# How the fluorine bill of hot silicon in F₂ responds to one change at a time

I want the number $N$ of fluorine atoms consumed per removed silicon atom, and its response when I change one condition and hold the others.

## Premises and starting point

My model surface is silicon at $T=$ 1000 K under F₂ at partial pressure $P=$ 10 kPa. I assume the following:

- Every silicon atom that leaves has first become a surface SiF₂ group, which costs two F atoms.
- This group either desorbs as SiF₂, at rate $k_d$, or reacts irreversibly with F₂ and leaves as SiF₄, at rate $k_f$. There is no other exit.
- Desorbed SiF₂ neither returns to the surface nor reacts in the gas. I drop the second half of this premise in change 5.
- The gas at the surface is ideal, Maxwellian and at the surface temperature.

A group present at time zero survives to time $t$ with probability $e^{-(k_d+k_f)t}$. The fraction that leaves as SiF₂ is therefore

$$p=\int_0^\infty k_d\,e^{-(k_d+k_f)t}\,dt=\frac{k_d}{k_d+k_f}.$$

SiF₂ carries away two F atoms and SiF₄ four, so

$$N=2p+4(1-p)=4-2p .$$

For the rates I take

$$k_d=\nu e^{-E_d/k_BT},\qquad k_f=\sigma_0e^{-E_f/k_BT}\,\frac{P}{\sqrt{2\pi m k_BT}},$$

where $m=$ 38 amu is the mass of F₂ and the last fraction is its impingement flux. The parameters are assumed: $\nu=$ 10¹³ s⁻¹, $E_d=$ 1.5 eV, $E_f=$ 0.4 eV and a reactive area $\sigma_0=$ 0.1 nm² per group. All numbers below belong to this model.

The start values are $k_d=$ 2.76 × 10⁵ s⁻¹ and $k_f=$ 1.30 × 10⁵ s⁻¹, which give $p=$ 0.679 and $N=$ 2.642. More than half of the silicon leaves as SiF₂.

## Change 1: double the F₂ pressure

**Reasoning.** Desorption does not need F₂, but further fluorination does. Doubling $P$ doubles $k_f$ and leaves $k_d$ alone. More groups are caught before they desorb, so $p$ falls and $N$ rises. It cannot double, because $N$ lies between 2 and 4.

**Calculation.** If the pressure is multiplied by $\lambda$, then $p$ becomes $p/[p+\lambda(1-p)]$, and

$$\Delta N=\frac{2p(1-p)(\lambda-1)}{p+\lambda(1-p)} .$$

With $\lambda=2$ I get $\Delta N=2p(1-p)/(2-p)=$ 0.330, hence $N=$ 2.972.

## Change 2: replace half of the F₂ by argon

**Reasoning.** The total pressure stays the same, but $k_f$ follows the partial pressure of F₂, which is halved. The sign is the reverse of change 1. My first guess is that the size is the same. I check this guess, since $N$ is not linear in $\ln P$.

**Calculation.** With $\lambda=1/2$ the formula gives

$$\Delta N=-\frac{2p(1-p)}{1+p},$$

which is -0.260, hence $N=$ 2.382. The guess fails. The two sizes have the denominators $2-p$ and $1+p$, which are equal at $p=1/2$. Here $p$ is above one half, so doubling the F₂ pressure costs more fluorine per silicon atom than halving it saves.

## Change 3: heat the surface by 100 K at fixed pressure

**Reasoning.** Both rate coefficients contain a Boltzmann factor, so "hotter is faster" does not settle the sign. What counts is the ratio

$$r=\frac{k_d}{k_f}\propto\frac{\sqrt T}{P}\,e^{-(E_d-E_f)/k_BT}.$$

Desorption has the larger barrier and gains more. The impingement flux at fixed $P$ falls as $T^{-1/2}$, which also favours desorption. So $p$ rises and $N$ falls.

**Calculation.** Since $p=r/(1+r)$, a small change obeys

$$\frac{dN}{d\ln T}=-2p(1-p)\left[\frac{E_d-E_f}{k_BT}+\frac12\right].$$

Using the starting slope for the whole step, with $d\ln T\approx\Delta T/T$, I estimate $\Delta N\approx$ -0.578. Putting the new temperature into the rates gives $p=$ 0.876, $N=$ 2.248 and $\Delta N=$ -0.394.

The linear estimate is too large in size. Along the path $p$ moves from above one half towards 1, so $p(1-p)$ shrinks. The bracket divided by $T$ shrinks as well. The slope $dN/dT$ therefore flattens throughout the step.

For the same amount of consumed fluorine, the hotter surface loses 17.6 % more silicon.

**Can pressure undo the heating?** Yes: $r$ must return to its old value. With $T'=T+\Delta T$, the pressure must be multiplied by

$$\lambda=\sqrt{\frac{T'}{T}}\,\exp\!\left[\frac{E_d-E_f}{k_B}\left(\frac1T-\frac1{T'}\right)\right],$$

which is 3.35. At 33.5 kPa the hotter surface has the original $N$ again.

At every F₂ pressure plotted, the surface at 1100 K consumes less fluorine per removed silicon atom than the one at 1000 K, with $\nu$, $\sigma_0$ and both barriers held at their assumed values. On the logarithmic pressure axis the two curves have the same shape, and heating shifts the curve to the right by the factor $\lambda$. The horizontal line at the starting $N$ therefore meets the cooler curve at 10 kPa and the hotter one at 33.5 kPa.

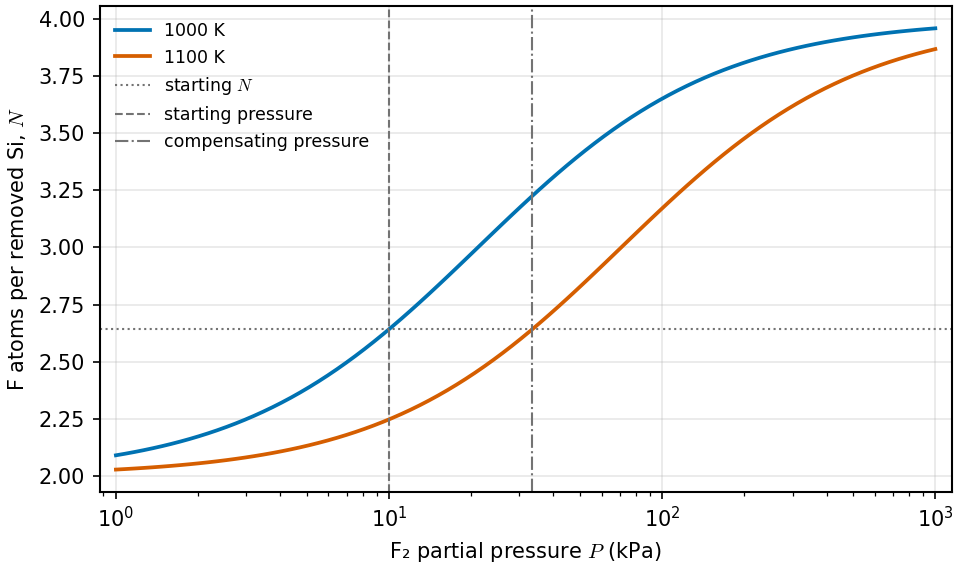

## Change 4: expose twice the silicon area

**Reasoning.** I keep $T$ and the F₂ pressure at the surface fixed. Twice as many groups form, but each faces the same two exits with the same rates. Total fluorine consumption doubles, and so does silicon removal. I predict no change in $N$.

**Calculation.** Let $G$ be the number of SiF₂ groups formed per unit time on the whole surface. In steady state their number is $n=G/(k_d+k_f)$, and silicon leaves at the rate $G$. Fluorine is consumed at the rate

$$2G+2k_fn=(4-2p)\,G .$$

Dividing by $G$ leaves $N=4-2p$, whatever the area. Thus $\Delta N=0$. The same division shows that a faster formation of SiF₂ groups leaves $N$ unchanged if $k_d$ and $k_f$ stay fixed.

## Change 5: let the exhaust gas react for longer

**Reasoning.** Now I allow desorbed SiF₂ to react with F₂ to SiF₄ before it reaches the outlet. I hold the temperature and the F₂ pressure at the surface. The surface branching has already happened, so $p$ and the surface count $N$ stay put. The count for the whole reactor must rise, because each converted molecule takes two more F atoms.

**Calculation.** Let a fraction $x$ of the desorbed SiF₂ be converted. The reactor count is

$$N_{\rm reactor}=2p(1-x)+4px+4(1-p)=4-2p(1-x).$$

For an assumed $x=$ 0.25 this is 2.981, an increase of $2px=$ 0.340. An analysis at the outlet would find the SiF₂ fraction $p(1-x)=$ 0.509, not the surface value 0.679. To infer the surface branching from the outlet I therefore need $x$.

## Summary of the responses

| Change | Surface $p$ | F atoms per removed Si |
|---|---|---|
| Start | 0.679 | 2.642 |
| F₂ pressure doubled | 0.514 | 2.972 |
| Half of the F₂ replaced by argon | 0.809 | 2.382 |
| Surface hotter by 100 K | 0.876 | 2.248 |
| Silicon area doubled | 0.679 | 2.642 |
| SiF₂ partly converted in the gas | 0.679 | 2.981 (whole reactor) |

For each change I first ask whether it alters $k_d/k_f$. If it does, the surface count moves opposite to that ratio. If it does not, the surface count stays the same.